# Hopping diffusivity in a cosine corrugation

## Premises and conventions

An isolated adatom of mass $m$ moves in the plane $(x,y)$ of a terrace. Its surroundings enter through a potential of square symmetry and through an exchange of heat. The derivation rests on five premises.

1. **Frozen separable potential.** The substrate atoms are held at fixed positions, and the adatom has the potential energy
$$V(x,y)=U(x)+U(y),\qquad U(x)=\frac{E_b}{2}\left[1-\cos\frac{2\pi x}{a}\right]=E_b\sin^2\frac{\pi x}{a}. \tag{1}$$
Here $a$ is the period along each axis and $E_b>0$ is the height of the corrugation along each axis.

2. **Classical equilibrium in the cell.** The adatom obeys classical mechanics. A heat bath at temperature $T$ keeps its position and velocity within an occupied cell distributed with the canonical weight $\exp[-(mv^2/2+V)/k_BT]$.

3. **Single jumps without return.** An adatom that crosses an edge of its cell comes to equilibrium in the adjacent cell before it crosses another edge.

4. **No memory.** After equilibration the next jump is independent of all earlier ones.

5. **Harmonic limit.** The rate is evaluated to leading order in $k_BT/E_b$.

The cell around the origin is the square $|x|<a/2$, $|y|<a/2$, and the other cells are its translations by multiples of $a$ along the axes. The letter $w$ denotes the rate of jumps through one chosen edge of a cell, so that a cell with four equivalent edges is left at the total rate $4w$. The diffusivity $D$ is defined by the mean square displacement in two dimensions,
$$D=\lim_{t\to\infty}\frac{\langle|\Delta\mathbf R(t)|^2\rangle}{4t}. \tag{2}$$
The ratio of barrier to thermal energy is abbreviated as
$$b=\frac{E_b}{k_BT}.$$

## Minima, saddles and the attempt frequency

The first two derivatives of the one-dimensional potential are
$$U'(x)=\frac{\pi E_b}{a}\sin\frac{2\pi x}{a},\qquad U''(x)=\frac{2\pi^2E_b}{a^2}\cos\frac{2\pi x}{a}.$$
Because $V$ is a sum, its mixed second derivative vanishes, and the stationary points are those at which both $U'(x)$ and $U'(y)$ vanish. Within one cell and on its border they are of three kinds.

| Point | $V$ | $\partial_x^2V$ | $\partial_y^2V$ | Kind |
|---|---|---|---|---|
| $(0,0)$ | $0$ | $+\kappa$ | $+\kappa$ | minimum |
| $(a/2,0)$ | $E_b$ | $-\kappa$ | $+\kappa$ | saddle |
| $(a/2,a/2)$ | $2E_b$ | $-\kappa$ | $-\kappa$ | maximum |

The common magnitude of the curvatures is
$$\kappa=\frac{2\pi^2E_b}{a^2}. \tag{3}$$
The remaining stationary points follow from these by the symmetry of the square. A path from one minimum to the next has to cross an edge. On the edge $x=a/2$ the potential is $E_b+U(y)\ge E_b$, with equality at the saddle. The barrier between adjacent minima is therefore $E_b$.

Near the minimum, $V\simeq\kappa(x^2+y^2)/2$. Newton's equation along $x$ becomes $m\ddot x=-\kappa x$, which describes an oscillation with angular frequency $\omega_0=\sqrt{\kappa/m}$. The attempt frequency is the number of such oscillations per unit time:
$$\nu=\frac{\omega_0}{2\pi}=\frac{1}{2\pi}\sqrt{\frac{2\pi^2E_b}{ma^2}}=\sqrt{\frac{E_b}{2ma^2}}. \tag{4}$$
The factor $\pi$ in the curvature has cancelled against the factor $2\pi$ that converts angular frequency to frequency.

Equation (4) can be read through a speed. An adatom whose kinetic energy equals $E_b$ moves at $v_b=\sqrt{2E_b/m}$. Since $\sqrt{E_b/(2m)}=v_b/2$, the attempt frequency is $\nu=v_b/(2a)$.

## Equilibrium flux through one edge

Consider the edge $x=a/2$, $|y|<a/2$, crossed in the direction of positive $x$. During a short time $dt$, an adatom with velocity component $v_x>0$ crosses if it lies within a distance $v_x\,dt$ of the edge. By premise 3 each such crossing is one jump. The jump rate is thus the probability density at the edge, multiplied by $v_x$ and integrated over the edge and over positive velocities.

In the canonical weight the velocity and the position are independent. The velocity component $v_x$ has the normalised density $\sqrt{m/(2\pi k_BT)}\,\exp(-mv_x^2/2k_BT)$, and so the velocity factor is
$$\int_0^\infty v_x\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv_x^2/2k_BT}\,dv_x=\sqrt{\frac{m}{2\pi k_BT}}\;\frac{k_BT}{m}=\sqrt{\frac{k_BT}{2\pi m}}. \tag{5}$$
The position density is normalised over the cell that the adatom occupies. This gives
$$w=\sqrt{\frac{k_BT}{2\pi m}}\;\frac{\displaystyle\int_{-a/2}^{a/2}e^{-V(a/2,y)/k_BT}\,dy}{\displaystyle\int_{-a/2}^{a/2}\!\int_{-a/2}^{a/2}e^{-V(x,y)/k_BT}\,dx\,dy}.$$
Separability now simplifies the quotient. With
$$Z=\int_{-a/2}^{a/2}e^{-U(x)/k_BT}\,dx, \tag{6}$$
the numerator is $e^{-E_b/k_BT}Z$ and the denominator is $Z^2$. One factor $Z$, which belongs to the motion along $y$, cancels:
$$w=\sqrt{\frac{k_BT}{2\pi m}}\;\frac{e^{-E_b/k_BT}}{Z}. \tag{7}$$
No harmonic approximation has been made up to this point. The transverse motion drops out because the potential along $y$ is the same at the edge as in the middle of the cell.

### What the single-jump premise requires

In the frozen potential alone, the energy of the motion along $x$, $\varepsilon_x=mv_x^2/2+U(x)$, is conserved. An adatom that crosses the edge with $v_x>0$ has $\varepsilon_x=E_b+mv_x^2/2>E_b$. Its velocity along $x$ would never vanish, and it would run over the following edges as well. Premise 3 is therefore a statement about the heat bath: within the cell just entered, the bath has to remove at least the excess $mv_x^2/2$.

The mean excess follows from the weight with which velocities contribute to the flux (5):
$$\left\langle\frac{mv_x^2}{2}\right\rangle_{\rm cross}=\frac{\displaystyle\int_0^\infty\frac{mv_x^2}{2}\,v_x\,e^{-mv_x^2/2k_BT}\,dv_x}{\displaystyle\int_0^\infty v_x\,e^{-mv_x^2/2k_BT}\,dv_x}=k_BT.$$
The substitution $\eta=mv_x^2/2k_BT$ turns the quotient into $k_BT\int_0^\infty\eta e^{-\eta}d\eta\big/\int_0^\infty e^{-\eta}d\eta$, and both integrals equal 1. Under premise 3 the bath takes up, on average over the jumps, at least $k_BT$ from the motion along the jump direction before that motion can turn back in the new cell.

## The harmonic rate

The integral $Z$ in equation (6) is evaluated for large $b$. The integrand $\exp[-b\sin^2(\pi x/a)]$ has its maximum at $x=0$. The harmonic form replaces $U$ by $\kappa x^2/2=\pi^2E_bx^2/a^2$ and extends the limits to infinity:
$$Z_h=\int_{-\infty}^{\infty}e^{-\pi^2bx^2/a^2}\,dx=\frac{a}{\sqrt{\pi b}}. \tag{8}$$

To show that this is the leading term, substitute $u=\sin(\pi x/a)$ on the half-cell $0<x<a/2$, where $du=(\pi/a)\sqrt{1-u^2}\,dx$. The integrand of $Z$ is even, so that
$$Z=\frac{2a}{\pi}\int_0^1\frac{e^{-bu^2}}{\sqrt{1-u^2}}\,du.$$
Watson's lemma applies after the further substitution $u^2\to s$, because $s^{-1/2}(1-s)^{-1/2}$ is integrable on $(0,1)$ and $(1-s)^{-1/2}$ has a power series at $s=0$. It permits the expansion $1/\sqrt{1-u^2}=1+u^2/2+\dots$ to be integrated term by term, with the upper limit moved to infinity. The first two terms need
$$\int_0^\infty e^{-bu^2}du=\frac{\sqrt\pi}{2\sqrt b},\qquad\int_0^\infty\frac{u^2}{2}\,e^{-bu^2}du=\frac{\sqrt\pi}{8\,b^{3/2}}.$$
Their sum, multiplied by $2a/\pi$, is
$$Z=\frac{a}{\sqrt{\pi b}}\left[1+\frac{1}{4b}+O(b^{-2})\right]. \tag{9}$$
The quotient $Z/Z_h$ tends to 1 as $b\to\infty$, which justifies the harmonic form as the leading order.

Inserting $Z_h$ into equation (7) gives
$$w_h=\sqrt{\frac{k_BT}{2\pi m}}\;\frac{1}{a}\sqrt{\frac{\pi E_b}{k_BT}}\;e^{-E_b/k_BT}=\frac1a\sqrt{\frac{E_b}{2m}}\;e^{-E_b/k_BT}=\nu\,e^{-E_b/k_BT}. \tag{10}$$
The temperature in the mean crossing velocity cancels against the temperature in the thermal width of the well. The harmonic prefactor is the attempt frequency (4), and it belongs to one edge. The total rate of leaving a cell is $4\nu e^{-E_b/k_BT}$.

### Check by the curvatures in two dimensions

The same rate follows if the edge integral and the cell integral are made harmonic separately. Let $\kappa_x,\kappa_y$ be the curvatures at the minimum and $\kappa_y^\ddagger$ the curvature along the edge at the saddle. The edge integral becomes $e^{-E_b/k_BT}\sqrt{2\pi k_BT/\kappa_y^\ddagger}$, and the cell integral becomes $2\pi k_BT/\sqrt{\kappa_x\kappa_y}$. Their quotient, multiplied by the velocity factor (5), is
$$w_h=\frac{1}{2\pi}\sqrt{\frac{\kappa_x\kappa_y}{m\,\kappa_y^\ddagger}}\;e^{-E_b/k_BT}.$$
By the table of stationary points, $\kappa_x=\kappa_y=\kappa_y^\ddagger=\kappa$. The prefactor is then $\sqrt{\kappa/m}/2\pi=\nu$, in agreement with equation (10).

## From the jump rate to the diffusivity

The potential is unchanged under $x\to-x$, under $y\to-y$ and under the exchange of $x$ and $y$. The four edges of a cell therefore have the same rate $w$. By premise 4 the jumps form a Poisson process with total rate $4w$, and the mean number of jumps in time $t$ is
$$\langle N(t)\rangle=4wt.$$

Let $\mathbf s_n$ be the $n$th jump vector between the centres of adjacent cells. It takes the values $(\pm a,0)$ and $(0,\pm a)$ with probability $1/4$ each, independently of the other jumps and of their number. Hence
$$\langle\mathbf s_n\rangle=0,\qquad |\mathbf s_n|^2=a^2,\qquad\langle\mathbf s_n\cdot\mathbf s_l\rangle=\langle\mathbf s_n\rangle\cdot\langle\mathbf s_l\rangle=0\quad(n\ne l).$$
The displacement between cell centres is $\Delta\mathbf r=\sum_{n=1}^{N}\mathbf s_n$. In its square the products of different jumps average to zero, and $N$ terms $a^2$ remain:
$$\langle|\Delta\mathbf r|^2\rangle=a^2\langle N(t)\rangle=4wa^2t. \tag{11}$$

The position of the adatom differs from the centre of its cell by a vector of length at most $a/\sqrt2$. Its displacement is thus $\Delta\mathbf R=\Delta\mathbf r+\mathbf d$ with $|\mathbf d|\le\sqrt2\,a$. The Cauchy–Schwarz inequality gives
$$\Big|\langle|\Delta\mathbf R|^2\rangle-\langle|\Delta\mathbf r|^2\rangle\Big|\le2\sqrt2\,a\,\sqrt{\langle|\Delta\mathbf r|^2\rangle}+2a^2.$$
By equation (11) the right-hand side grows as $\sqrt t$. Divided by $4t$, it vanishes for $t\to\infty$. The definition (2) therefore yields
$$D=wa^2. \tag{12}$$
In terms of the total escape rate $4w$, this is $D=(4w)a^2/4$.

The components confirm the factor. Half of the jumps lie along $x$, so $\langle(\Delta r_x)^2\rangle=2wa^2t$, which corresponds to the one-dimensional definition $\langle(\Delta r_x)^2\rangle=2Dt$ with the same $D$. The motion along $y$ gives the same value. No single jump has both components different from zero, and different jumps are uncorrelated, so $\langle\Delta r_x\,\Delta r_y\rangle=0$. Diffusion on the square lattice of cells is isotropic.

With the harmonic rate (10), equation (12) becomes the hopping diffusivity:
$$\boxed{D=a^2\nu\,e^{-E_b/k_BT}=a\sqrt{\frac{E_b}{2m}}\;\exp\left(-\frac{E_b}{k_BT}\right)} \tag{13}$$

## Dependence on the parameters

**Mass and period.** At fixed $E_b$, $a$ and $T$, the diffusivity is proportional to $m^{-1/2}$. At fixed $E_b$, $m$ and $T$ it is proportional to $a$: the attempt frequency falls as $1/a$, while the square of the jump length rises as $a^2$.

**Barrier.** The barrier enters the prefactor as well as the exponent. At fixed $a$, $m$ and $T$,
$$\frac{\partial\ln D}{\partial E_b}=\frac{1}{2E_b}-\frac{1}{k_BT}.$$
This is negative for $E_b>k_BT/2$. In the range of premise 5, a higher barrier lowers the diffusivity, although it raises the attempt frequency.

**Temperature.** The prefactor of equation (13) does not depend on temperature. A plot of $\ln D$ against $1/k_BT$ is a straight line with slope $-E_b$.

## The flux rate beyond the harmonic limit

Equation (7) can also be evaluated without premise 5. Writing $\sin^2(\pi x/a)=[1-\cos(2\pi x/a)]/2$ and using the integral representation of the modified Bessel function $I_0$ gives
$$Z=a\,e^{-b/2}I_0(b/2).$$
Let $D_f$ be the diffusivity obtained from this $Z$ with premises 1 to 4. Its ratio to the harmonic result (13) is $Z_h/Z$:
$$\frac{D_f}{D}=\frac{e^{b/2}}{\sqrt{\pi b}\,I_0(b/2)}=1-\frac{k_BT}{4E_b}+O(b^{-2}). \tag{14}$$
The expansion follows from equation (9). Its first correction is negative because the cosine well is wider than the parabola with the same curvature: $\sin^2\theta\le\theta^2$. The well thus holds more thermal weight, and the density at the edge is lower.

The correction also changes the slope of the Arrhenius plot. Define the apparent barrier as $E_{\rm app}=-\partial\ln D_f/\partial(1/k_BT)$. Equation (7) with the Bessel form of $Z$ gives
$$\ln D_f=\text{const}-\frac12\ln b-\frac b2-\ln I_0(b/2),$$
where the constant does not depend on temperature. Since $I_0'=I_1$ and $b=E_b/k_BT$, differentiation yields
$$E_{\rm app}=\frac{E_b}{2}\left[1+\frac{I_1(b/2)}{I_0(b/2)}\right]+\frac{k_BT}{2}=E_b-\frac{(k_BT)^2}{4E_b}+\dots \tag{15}$$
The last form uses the large-argument series $I_1(z)/I_0(z)=1-1/(2z)-1/(8z^2)-\dots$ at $z=b/2$. The terms linear in $k_BT$ cancel. The relative correction to the diffusivity is of first order in $k_BT/E_b$, whereas the relative correction to the apparent barrier is of second order.

Both ratios in the figure rise towards 1 as the barrier grows relative to the thermal energy, and the apparent barrier lies closer to its harmonic value than the diffusivity does throughout the range shown. The curves are $D_f/D$ from equation (14) and $E_{\rm app}/E_b$ from equation (15), both in their full Bessel forms, plotted against $b$, the only parameter on which they depend.

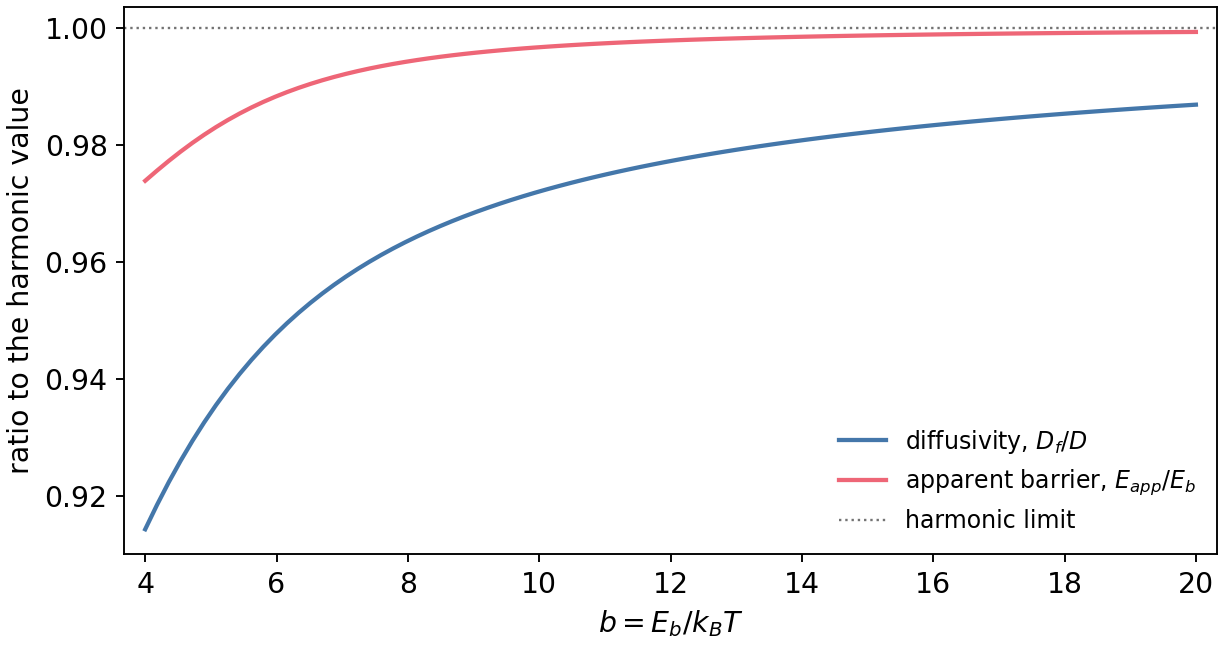

## Numerical illustration: Pb on a weakly corrugated square surface

Take a Pb adatom of mass 207.2 amu on a model square terrace with a barrier of 0.1 eV along each axis, at 150 K. The period is an assumed parameter, $a=$ 0.3 nm. The numbers below are results of this model.

The ratio of barrier to thermal energy is $b=$ 7.74. Equation (4) gives the attempt frequency
$$\nu=\sqrt{\frac{E_b}{2ma^2}},$$
with the value 5.09 × 10¹¹ s⁻¹. The Boltzmann factor is 4.37 × 10⁻⁴, so the rate through one edge is 2.22 × 10⁸ s⁻¹. The mean residence time in a cell, $1/(4w_h)$, is 1.13 × 10⁻⁹ s.

The hopping diffusivity from equation (13) is

$D=$ 2.00 × 10⁻⁷ cm² s⁻¹.

By equation (14), the flux rate for the full cosine well gives $D_f=$ 1.92 × 10⁻⁷ cm² s⁻¹, which is 3.79 percent below the harmonic value. The apparent barrier (15) lies 0.624 meV below $E_b$.

During 0.001 s the adatom makes on average 8.88 × 10⁵ jumps in the harmonic model. Its root-mean-square displacement between cell centres is $\sqrt{4Dt}=$ 283 nm.